# Rotation or overlap: which sets the lowest eigenvalue?

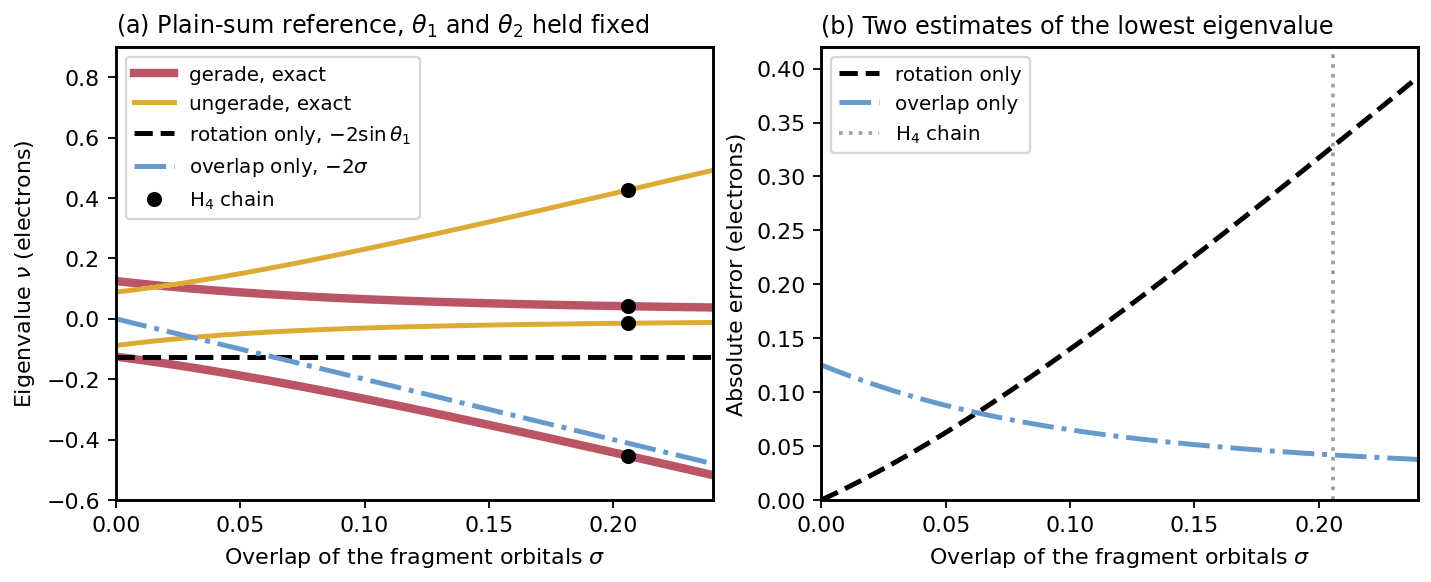

*A linear H₄ chain is treated as two H₂ molecules (restricted Hartree–Fock). The eigenvalues $\nu$ belong to the relaxed density matrix minus the plain sum of the fragment density matrices. $\sigma$ is the overlap of the two bonding orbitals; $\theta_1$ and $\theta_2$ are the angles through which relaxation turns the gerade and ungerade occupied orbitals. Only the black dots are the computed chain; the curves vary $\sigma$ alone in the model.*

**Panel (a), left edge: rotation wins.** At $\sigma=0$ the thick red curves lie symmetrically about zero, and the dashed line meets the lower one. Its range is short. In panel (b) the dashed error reaches 0.05 electrons near $\sigma=0.04$, already 40% of the 0.125 electrons it predicts.

**Panel (b), crossing: use both.** The exact eigenvalue lies below both estimates, so equal errors mean equal estimates: $2\sigma=2\sin\theta_1$. The crossing's horizontal position is therefore $\sin\theta_1$. Read it off and you have measured the rotation angle, between 3° and 4°. The shared error there is about 0.08 electrons, roughly two thirds of either estimate. Here you need the full root,
$$\nu=-\sigma-\sqrt{\sigma^2+4(1+\sigma)\sin^2\theta_1}.$$

**Panel (b), dotted line: overlap wins.** Compare the heights of the two curves here: their ratio is about eight. The plain sum puts $2(1+\sigma)$ electrons in the gerade combination of fragment orbitals, where a determinant allows only two. Removing the excess gives $-2\sigma$ before any orbital relaxes. For this chain, the lowest eigenvalue mostly records the choice of reference.

**Panel (a), upper thick red curve: the error bar.** Compare it with the blue curve in panel (b), allowing for the different scales. They are the same function. The two gerade eigenvalues sum to $-2\sigma$, so whatever the overlap estimate misses at the bottom appears as the positive partner at the top.